Dear colleague,

Two numbers describe how the lattices of a reflection twin fit together. Friedel's twin index $n$ says what fraction of the lattice points of one individual is paired with points of the other, and the obliquity $\omega$ fixes how far apart the members of a pair lie. I derive both here from the indices and the cell, and then deduce where your diffraction spots fall.

## Premises and conventions

1. The first individual has a three-dimensional lattice $\Lambda$, whose points I call nodes, with cell vectors $\mathbf a,\mathbf b,\mathbf c$. Until the section on centring the cell is primitive, so the nodes are the integer combinations of these vectors.

2. The reciprocal basis carries no factor $2\pi$: $\mathbf a^*\cdot\mathbf a=1$, $\mathbf a^*\cdot\mathbf b=\mathbf a^*\cdot\mathbf c=0$, and likewise for $\mathbf b^*$ and $\mathbf c^*$. The reciprocal lattice $\Lambda^*$ consists of the vectors whose scalar product with every node is an integer.

3. The second individual is the mirror image of the first in the lattice plane $(hkl)$. Both are rigid and unstrained. To compare their lattices I extend each through all space and give them a common node on the mirror plane as origin.

4. A lattice row $[uvw]$ that does not lie in the plane is chosen. It is called quasi-normal when it is chosen close to the plane's normal, but no step below requires a small angle. The numbers $n$ and $\omega$ belong to the pair of plane and row.

5. The integers $h,k,l$ have no common divisor greater than 1, and neither have $u,v,w$.

The plane and the row are represented by

$$\mathbf g=\mathbf r^*_{hkl}=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*,\qquad \mathbf r=\mathbf r_{uvw}=u\mathbf a+v\mathbf b+w\mathbf c .$$

By premise 2 their scalar product is $hu+kv+lw$, whatever the lengths and angles of the cell. Define

$$X=|hu+kv+lw| . \tag{1}$$

By premise 4 this is a positive integer. Since $\mathbf r$ and $-\mathbf r$ describe the same row, I choose the sign of $\mathbf r$ so that $\mathbf g\cdot\mathbf r=X$.

## Layers and rows

We need two consequences of Bézout's identity, which states that integers without a common divisor have an integer combination equal to 1.

The first concerns the plane. For a node $\mathbf x=x_1\mathbf a+x_2\mathbf b+x_3\mathbf c$, the number

$$m=\mathbf g\cdot\mathbf x=hx_1+kx_2+lx_3$$

is an integer, which I call its layer number. Bézout's identity supplies a node $\mathbf f_3$ with $\mathbf g\cdot\mathbf f_3=1$, so every integer $m$ occurs, namely at the node $m\mathbf f_3$. Subtracting $m\mathbf f_3$ from any node of layer $m$ gives a node of layer zero. The lattice is therefore a stack of translated copies of the net in layer zero, with spacing $d=1/|\mathbf g|$. If $\mathbf f_1,\mathbf f_2$ form a basis of that net, then $\mathbf f_1,\mathbf f_2,\mathbf f_3$ form a primitive basis of $\Lambda$.

The second concerns the row: $\tau\mathbf r$ is a node if and only if $\tau$ is an integer. An integer $\tau$ gives integer components and hence a node. Conversely, let $\tau u$, $\tau v$ and $\tau w$ be integers, and take integers $\alpha,\beta,\gamma$ with $\alpha u+\beta v+\gamma w=1$. Then $\tau=\alpha(\tau u)+\beta(\tau v)+\gamma(\tau w)$ is an integer too.

## The oblique reflection and the twin lattice

With the unit normal $\mathbf e=\mathbf g/|\mathbf g|$, the mirror of premise 3 is

$$S\mathbf x=\mathbf x-2(\mathbf e\cdot\mathbf x)\,\mathbf e , \tag{2}$$

and the lattice of the second individual is $S\Lambda$. The action of $S$ on the components of a node depends on the lengths and angles of the cell. To separate the counting from this dependence, I introduce a second operation, which reflects along the row instead of along the normal.

Any vector can be split into a part parallel to the row and a remainder $\mathbf y$:

$$\mathbf x=\mathbf y+\frac{\mathbf g\cdot\mathbf x}{X}\,\mathbf r .$$

Taking the scalar product with $\mathbf g$ gives $\mathbf g\cdot\mathbf y=0$, so the remainder lies in the twin plane. Keeping $\mathbf y$ and reversing the other part defines the oblique reflection

$$M\mathbf x=\mathbf x-\frac{2\,\mathbf g\cdot\mathbf x}{X}\,\mathbf r . \tag{3}$$

It leaves the plane fixed point by point, sends $\mathbf r$ to $-\mathbf r$, and gives the identity when applied twice. It also reverses the layer number, since $\mathbf g\cdot M\mathbf x=-\mathbf g\cdot\mathbf x$. When the row is normal to the plane, $M$ and $S$ are the same operation.

I define the **twin lattice** $\Lambda_T$ as the set of nodes of $\Lambda$ whose images under $M$ are again nodes of $\Lambda$. Because $M$ is linear, sums and differences of such nodes belong to the set, so it is a sublattice. Because $M^2$ is the identity, $M$ maps this sublattice onto itself. The **twin index** $n$ is the volume of a primitive cell of $\Lambda_T$ divided by the volume $V$ of a primitive cell of $\Lambda$. Equivalently, one node in $n$ belongs to $\Lambda_T$.

## The twin index

Take a node $\mathbf x$ in layer $m$. By equation (3) its image is $\mathbf x-(2m/X)\,\mathbf r$. This is a node if and only if $(2m/X)\,\mathbf r$ is one, and by the property of rows proved above the condition is

$$\frac{2m}{X}\ \text{is an integer}. \tag{4}$$

The condition involves the node through its layer number alone, so each layer belongs to the twin lattice either entirely or not at all. There are two cases.

- If $X$ is odd, it shares no factor with 2, so it divides $2m$ if and only if it divides $m$. The layers of the twin lattice are $m=0,\pm X,\pm2X,\dots$
- If $X$ is even, condition (4) says that the integer $X/2$ divides $m$. The layers of the twin lattice are $m=0,\pm X/2,\pm X,\dots$

A primitive basis of $\Lambda_T$ is thus $\mathbf f_1,\mathbf f_2,X\mathbf f_3$ in the first case and $\mathbf f_1,\mathbf f_2,(X/2)\mathbf f_3$ in the second. The volume of a cell is linear in each edge, and the cell $\mathbf f_1,\mathbf f_2,\mathbf f_3$ has volume $V$. For indices referred to a primitive cell we obtain

$$n=\begin{cases}X, & X\ \text{odd},\\ X/2, & X\ \text{even}.\end{cases} \tag{5}$$

You can see the origin of the factor 2 in the cell built on the net and the row, with edges $\mathbf f_1,\mathbf f_2,\mathbf r$. The vector $\mathbf r$ lies in layer $X$, so it differs from $X\mathbf f_3$ by a net vector, and this cell has volume $XV$. For odd $X$ it is a primitive cell of the twin lattice.

For even $X$ the layer halfway up the cell also belongs to $\Lambda_T$. A node in that layer has the form $\mathbf r/2+\mathbf y$. Doubling it and subtracting $\mathbf r$ shows that $2\mathbf y$ is a net vector. The vector $\mathbf y$ itself is not one, for otherwise $\mathbf r/2$ would be a node. Up to a net vector, $\mathbf y$ is therefore $\mathbf f_1/2$, $\mathbf f_2/2$ or $(\mathbf f_1+\mathbf f_2)/2$. The cell is centred on a side face or in its body, and it holds two nodes of the twin lattice.

## The obliquity

The **obliquity** $\omega$ is the angle between the row and the normal to the plane. With our choice of sign it lies in the range $0\le\omega<\pi/2$. The scalar product that gave $X$ in components is also $|\mathbf g|\,|\mathbf r|\cos\omega$, so

$$\cos\omega=\frac{X}{|\mathbf r_{uvw}|\,|\mathbf r^*_{hkl}|} . \tag{6}$$

To evaluate the lengths in any crystal system, let $A$ be the matrix whose columns are the Cartesian components of $\mathbf a,\mathbf b,\mathbf c$. The metric matrix, made of their scalar products, is $G=A^{\mathsf T}A$. By premise 2 the reciprocal basis vectors are the columns of $(A^{-1})^{\mathsf T}$, so their metric matrix is $A^{-1}(A^{-1})^{\mathsf T}=G^{-1}$. Hence

$$|\mathbf r|^2=(u,v,w)\,G\,(u,v,w)^{\mathsf T},\qquad |\mathbf g|^2=(h,k,l)\,G^{-1}(h,k,l)^{\mathsf T}.$$

We can now compare the true mirror with the oblique one. Let $\mathbf t$ be the unit vector along the projection of $\mathbf r$ on the twin plane; for $\omega=0$ any unit vector in the plane will do. Then $\mathbf r=|\mathbf r|(\mathbf e\cos\omega+\mathbf t\sin\omega)$, and division by $X=|\mathbf g|\,|\mathbf r|\cos\omega$ gives

$$\frac{\mathbf r}{X}=\frac{\mathbf e+\mathbf t\tan\omega}{|\mathbf g|} . \tag{7}$$

Insert this in equation (3), write $\mathbf g\cdot\mathbf x=|\mathbf g|\,\mathbf e\cdot\mathbf x$, and subtract the result from equation (2). The terms along $\mathbf e$ cancel, leaving

$$S\mathbf x-M\mathbf x=s\,(\mathbf e\cdot\mathbf x)\,\mathbf t,\qquad s=2\tan\omega . \tag{8}$$

For $\mathbf x$ in the twin lattice, $S\mathbf x$ is a node of the second individual and $M\mathbf x$ is a node of the first. Equation (8) gives the separation of this pair. It is parallel to the twin plane and has length $s|m|d$, proportional to the distance from that plane. Since $M\Lambda_T=\Lambda_T$, the mirrored twin lattice $S\Lambda_T$ is obtained from $\Lambda_T$ by a simple shear of magnitude $s$.

For $\omega=0$ the shear vanishes, and $\Lambda_T$ is the set of all nodes common to the two individuals. For $\omega>0$ the pairs coincide in the twin plane and separate away from it, while equation (5) still counts them.

## The positions of the spots

I take the diffraction pattern to be the superposition of the Bragg spots of the two individuals, and I treat their positions without their intensities. The mirror $S$ preserves scalar products, so the reciprocal lattice of the second individual is $S\Lambda^*$.

Let $\mathbf Q=H\mathbf a^*+K\mathbf b^*+L\mathbf c^*$ be a node of $\Lambda^*$. The transpose of $M$, defined by $(M^{\mathsf T}\mathbf Q)\cdot\mathbf x=\mathbf Q\cdot M\mathbf x$, follows from equation (3):

$$M^{\mathsf T}\mathbf Q=\mathbf Q-\frac{2(Hu+Kv+Lw)}{X}\,\mathbf g . \tag{9}$$

This has the form of equation (3) with $\mathbf g$ and $\mathbf r$ exchanged, and premise 5 treats the two alike. The counting therefore carries over: $M^{\mathsf T}\mathbf Q$ is a node of $\Lambda^*$ if and only if $n$ divides $Hu+Kv+Lw$, which holds for one reciprocal node in $n$.

For each such $\mathbf Q$, the spot $S\mathbf Q$ of the second individual has as its partner the spot $M^{\mathsf T}\mathbf Q$ of the first. By equation (7), the term subtracted in equation (9) is $2(\mathbf Q\cdot\mathbf e+\mathbf Q\cdot\mathbf t\,\tan\omega)\,\mathbf e$. Comparison with equation (2) gives

$$S\mathbf Q-M^{\mathsf T}\mathbf Q=s\,(\mathbf Q\cdot\mathbf t)\,\mathbf e . \tag{10}$$

Your paired spots are thus split along the normal to the twin plane, by an amount proportional to $\tan\omega$. Pairs with $\mathbf Q\cdot\mathbf t=0$ coincide at any obliquity.

## Centred cells

Suppose now that the coprime indices refer to a centred cell. The argument for equation (5) requires the shortest node vector $\mathbf r_0$ along the row and the shortest vector $\mathbf g_0$ of $\Lambda^*$ along the normal, because these have coprime components in a primitive basis.

The vector $\mathbf r$ is still a node, so $\mathbf r_0=\mathbf r/p$ with a positive integer $p$. Every vector of $\Lambda^*$ still has integer indices, so $\mathbf g_0=q\mathbf g$ with a positive integer $q$. The index follows from equation (5) with $X$ replaced by

$$X_0=\mathbf g_0\cdot\mathbf r_0=\frac{q}{p}\,X . \tag{11}$$

To find $p$ and $q$, let $N$ be the common denominator of the centring vectors: 2 for $C$, $I$ and $F$ cells, and 3 for a rhombohedral lattice on hexagonal axes. Multiplying any node by $N$ gives integer components. Applied to $\mathbf r/p$, this shows that $p$ divides $N$. It also shows that $N\mathbf g$ belongs to $\Lambda^*$, so $q$ divides $N$.

As $N$ is prime, each factor is either 1 or $N$. We have $p=N$ when $\mathbf r/N$ equals a centring vector up to whole cell translations. We have $q=N$ when the scalar product of $\mathbf g$ with some centring vector is not an integer. These two tests give the following table, with each factor equal to 1 when its condition fails.

| Cell | Centring vectors | Condition for $p=N$ | Condition for $q=N$ |
|---|---|---|---|
| $C$ | $(\frac12,\frac12,0)$ | $u,v$ odd and $w$ even | $h+k$ odd |
| $I$ | $(\frac12,\frac12,\frac12)$ | $u,v,w$ all odd | $h+k+l$ odd |
| $F$ | $(0,\frac12,\frac12)$ and permutations | two of $u,v,w$ odd, one even | $h,k,l$ of mixed parity |
| $R$, obverse | $\pm(\frac23,\frac13,\frac13)$ | $(u,v,w)\equiv\pm(2,1,1)$ modulo 3 | $-h+k+l$ not divisible by 3 |

Cells centred on the other single faces follow by permuting the axes. The obliquity needs no correction, because the factor $q/p$ multiplies both the numerator and the denominator of equation (6).

## Illustration: the (110)/[110] twin of an orthorhombic oxide

Take a model memory oxide with an assumed primitive orthorhombic lattice and assumed edges $a$ = 0.50 nm and $b$ = 0.51 nm. The edge $c$ drops out, and the numbers below are those of the model.

For the plane $(110)$ and the row $[110]$, equation (1) gives $X=2$, so $n=1$: every node has a partner. With Cartesian axes along the cell edges and $D=\sqrt{a^2+b^2}$,

$$\mathbf r=(a,b,0),\qquad \mathbf g=\left(\frac1a,\frac1b,0\right),\qquad |\mathbf r|=D,\qquad |\mathbf g|=\frac{D}{ab} .$$

The unit normal is $\mathbf e=(b,a,0)/D$. Removing the normal component from $\mathbf r$ leaves $(b^2-a^2)(-a,b,0)/D^2$, so for $b>a$ we have $\mathbf t=(-a,b,0)/D$. Equations (6) and (8) then give

$$\cos\omega=\frac{2ab}{a^2+b^2},\qquad \sin\omega=\frac{b^2-a^2}{a^2+b^2},\qquad s=\frac ba-\frac ab .$$

The identity $\tan(\omega/2)=\sin\omega/(1+\cos\omega)$ reduces these to

$$\omega=2\arctan\frac{b-a}{b+a} .$$

The model's obliquity is 1.13° and its shear is 0.0396. The layers are 0.357 nm apart, and the separation of paired nodes grows by 0.0141 nm per layer.

You can check the centring rule on the same lattice by using the $C$ cell with edges $\mathbf a-\mathbf b$, $\mathbf a+\mathbf b$ and $\mathbf c$. There the plane is $(010)$ and the row is $[010]$, so $X=1$. The table gives $p=1$ and $q=2$, whence $X_0=2$ and again $n=1$.

Returning to the primitive cell, equation (9) sends the indices $(H,K,L)$ to $(-K,-H,L)$. The spot $HKL$ of the first individual is therefore paired with the spot $\bar K\bar HL$ of the second, which by equation (10) is displaced from it by

$$\Delta\mathbf Q=(K-H)\,\frac{s}{D}\,\mathbf e .$$

Spots with $H=K$ are unsplit. The spot $200$ of the first individual lies at $(2/a)(1,0,0)$, and equation (2) puts its partner, the spot $0\bar20$ of the second, at $(2/b)(\cos\omega,-\sin\omega,0)$. The two are 0.111 nm⁻¹ apart, and the angle between their directions is the obliquity itself.

The splittings all vanish at $b=a$, where the row is normal to the twin plane, and grow almost linearly as $b$ increases. The curves show $|\Delta\mathbf Q|=|K-H|\,s/D$ against $b$ for $|K-H|=1$, 2 and 3, with $a$ held at 0.50 nm. The vertical line marks the model's $b$ = 0.51 nm, where you can read the 0.111 nm⁻¹ of the spot $200$ and its partner from the middle curve.

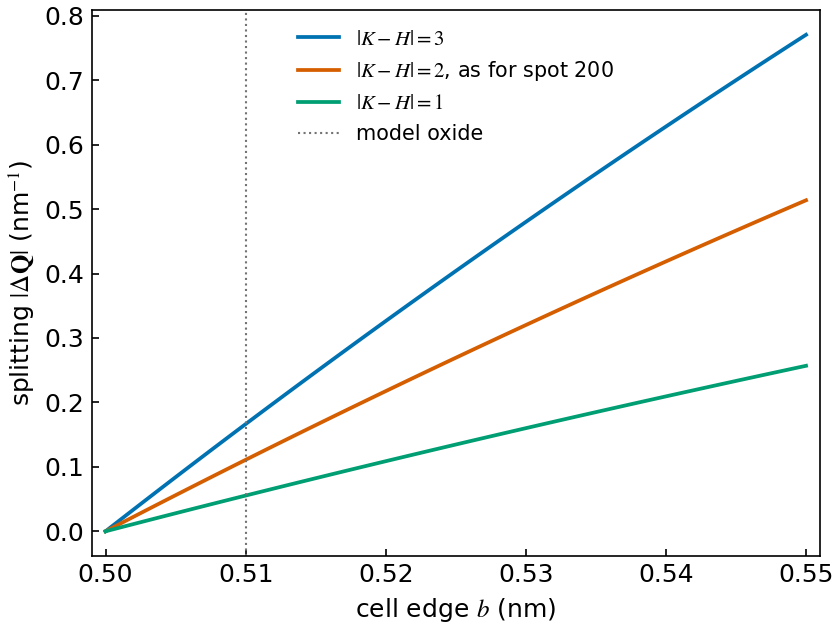

For X-rays of wavelength $\lambda$ = 0.154 nm, Bragg's law $2\sin\theta=\lambda|\mathbf Q|$ gives scattering angles $2\theta$ of 35.88° for the first spot and 35.15° for its partner. You would find the two scattering vectors 1.13° apart in a rotation about the common $\mathbf c$ axis.